# How wide is the gate line printed by a single 180° phase edge?

I want to print the resist line for a transistor gate with a chromeless phase edge. On one side of the edge the mask transmits with phase 0, on the other with phase 180°, and both sides transmit the same intensity. My data are:

- KrF laser, vacuum wavelength $\lambda$ = 248 nm
- image-side numerical aperture $\mathrm{NA}$ = 0.60
- resist threshold $I_t$ = 0.2, as a fraction of the clear-field intensity

The illumination is coherent and on axis, the image is in focus, and the lens has no aberrations. The resist is positive and stays wherever the relative intensity is below $I_t$.

1. What is the image of the edge, and what linewidth follows from its behaviour close to the edge?
2. What linewidth follows from the full image, and does the edge print one line or several?
3. By how much does the line narrow if the exposure dose is multiplied by 1.1?

---

## Answer

**In short:** the image amplitude changes sign at the edge, so the intensity has a zero there. Near the zero the intensity is parabolic, which gives

$$w_0=\frac{\sqrt{I_t}\,\lambda}{2\,\mathrm{NA}},$$

or 92.4 nm for your data. The full image gives 95.1 nm.

### Model and conventions

I use scalar imaging and a thin mask whose pattern varies along $x$ alone. All lengths are measured at wafer scale, with the edge at $x=0$. The mask amplitude is

$$t(x)=\begin{cases}+1, & x>0\\ -1, & x<0.\end{cases}$$

The pupil transmits every spatial frequency $|f|\le f_c=\mathrm{NA}/\lambda$ with unit amplitude and blocks the rest. A clear mask, $t=1$, then gives intensity 1, which is the unit in which $I_t$ is expressed.

### Step 1: the image amplitude

The amplitude response of this pupil to a narrow line source is

$$h(x)=\int_{-f_c}^{f_c}e^{2\pi i f x}\,df=\frac{\sin(2\pi f_c x)}{\pi x}.$$

The image amplitude is the convolution of $t$ with $h$. The bright half with $t=+1$ contributes the integral of $h$ from $-\infty$ to $x$, and the half with $t=-1$ subtracts the integral from $x$ to $\infty$:

$$E(x)=\int_{-\infty}^{x}h(s)\,ds-\int_{x}^{\infty}h(s)\,ds .$$

Because $h$ is even, the parts beyond $|s|=|x|$ cancel, and

$$E(x)=2\int_0^x h(s)\,ds=\frac{2}{\pi}\,\mathrm{Si}(u),\qquad u=\frac{2\pi\,\mathrm{NA}\,x}{\lambda},$$

with the sine integral $\mathrm{Si}(u)=\int_0^u \frac{\sin v}{v}\,dv$.

Two limits fix the picture. At the edge $E(0)=0$, so the intensity is zero there although the mask has no absorber. Far from the edge $\mathrm{Si}(u)\to\pm\pi/2$, so $E\to\pm1$ and the intensity returns to its clear-field value.

### Step 2: the width from the parabola

For small $v$, $\sin v/v=1-v^2/6+\dots$, and integration gives

$$\mathrm{Si}(u)=u-\frac{u^3}{18}+\dots$$

The first term yields

$$E(x)\approx\frac{2}{\pi}\cdot\frac{2\pi\,\mathrm{NA}\,x}{\lambda}=\frac{4\,\mathrm{NA}\,x}{\lambda},\qquad I(x)\approx\left(\frac{4\,\mathrm{NA}\,x}{\lambda}\right)^2 .$$

Setting $I=I_t$ puts the resist edges at $x=\pm\sqrt{I_t}\,\lambda/(4\,\mathrm{NA})$. The linewidth is the distance between them:

$$w_0=\frac{\sqrt{I_t}\,\lambda}{2\,\mathrm{NA}} .$$

With your data,

$w_0=\sqrt{0.2}\times$ 248 nm $/\,(2\times$ 0.60$)$ = **92.4 nm**.

### Step 3: the width from the full image

Without the small-$u$ approximation, the resist edge on the right lies at the value $u_t$ that solves

$$\frac{2}{\pi}\,\mathrm{Si}(u_t)=\sqrt{I_t}.$$

For $I_t$ = 0.2 the numerical root is $u_t$ = 0.7232. Since $x=u\lambda/(2\pi\,\mathrm{NA})$, and the line extends equally far to both sides,

$$w=2x_t=\frac{u_t\,\lambda}{\pi\,\mathrm{NA}} .$$

Numerically,

$w$ = 0.7232 × 248 nm $/\,(\pi\times$ 0.60$)$ = **95.1 nm**.

This is 2.94 % more than $w_0$. The sign of the difference follows from $\sin v/v<1$ for $v>0$: it makes $\mathrm{Si}(u)<u$, so the true amplitude rises more slowly than the straight line and reaches the threshold farther out.

The cubic term also supplies a correction in closed form. Write $s=\pi\sqrt{I_t}/2$, so that the threshold condition becomes

$$u_t-\frac{u_t^3}{18}+\dots=s .$$

Solving by successive substitution gives $u_t=s+s^3/18+\dots$, and therefore

$$w=\frac{\sqrt{I_t}\,\lambda}{2\,\mathrm{NA}}\left(1+\frac{\pi^2 I_t}{72}+\dots\right).$$

The two terms shown give 95.0 nm for your threshold.

### Step 4: one line or several?

The image amplitude oscillates away from the edge, so it must be checked that the intensity does not drop below threshold again.

The derivative of $\mathrm{Si}(u)$ is $\sin u/u$. Hence $\mathrm{Si}$ rises from $u=0$ to $u=\pi$, falls from $\pi$ to $2\pi$, and so on. The areas under successive half-waves of $\sin v/v$ alternate in sign and shrink in size. The minimum at $u=2\pi$ is therefore the lowest value that $\mathrm{Si}$ takes anywhere beyond $u=\pi$. The relative intensity there is

$$I_{\min}=\left[\frac{2}{\pi}\,\mathrm{Si}(2\pi)\right]^2,$$

which equals 0.815. This is above your threshold of 0.2, so each side has a single crossing, on the first rise. The edge prints **one dark line**, centred on $x=0$.

The intensity falls below the threshold only in the dark line at the edge, and the shallow minima at $|x|=\lambda/\mathrm{NA}$ stay well above it. The curve is the full image $I(x)=\left[\frac{2}{\pi}\,\mathrm{Si}(u)\right]^2$ for $\lambda$ = 248 nm and $\mathrm{NA}$ = 0.60, and the horizontal lines mark $I_t$ = 0.2 and $I_{\min}$.

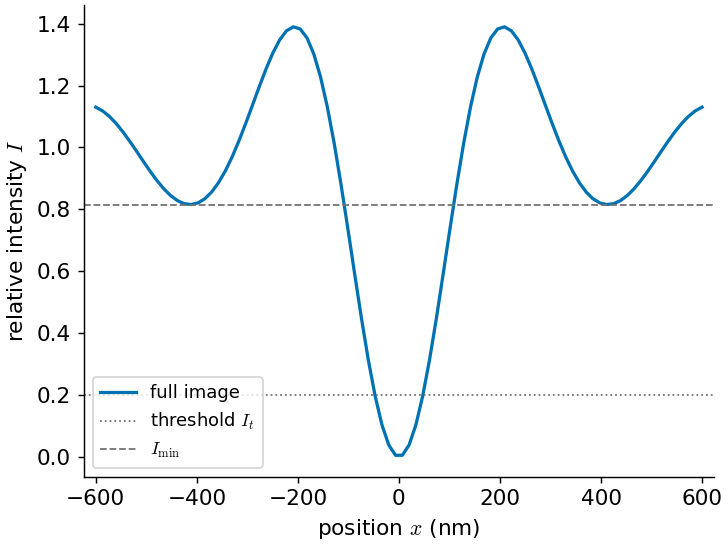

### Step 5: the change with dose

The resist responds to a fixed absolute exposure. Multiplying the dose by $g$ therefore divides the relative threshold by $g$:

$$I_t\;\to\;\frac{I_t}{g}.$$

For $g$ = 1.1 the new relative threshold is 0.182. The parabolic formula scales as $\sqrt{I_t}$, so it predicts a narrowing of

$$w_0\left(1-\frac{1}{\sqrt g}\right),$$

which is 4.30 nm. Solving the full threshold equation again gives $u_t$ = 0.6876 and a linewidth of 90.5 nm. The line narrows by **4.68 nm**.

### Results

| Quantity | Value |
|---|---|
| Linewidth from the parabola, $w_0$ | 92.4 nm |
| Linewidth from the full image, $w$ | 95.1 nm |
| Linewidth at dose factor 1.1 | 90.5 nm |
| Number of dark lines | 1 |

These are widths of the resist line under the imaging and threshold premises stated above. In units of $\lambda/\mathrm{NA}$ the full-image width at the original dose is $u_t/\pi$ = 0.230. This coefficient depends on $I_t$ alone, so at fixed relative threshold the linewidth is proportional to $\lambda/\mathrm{NA}$.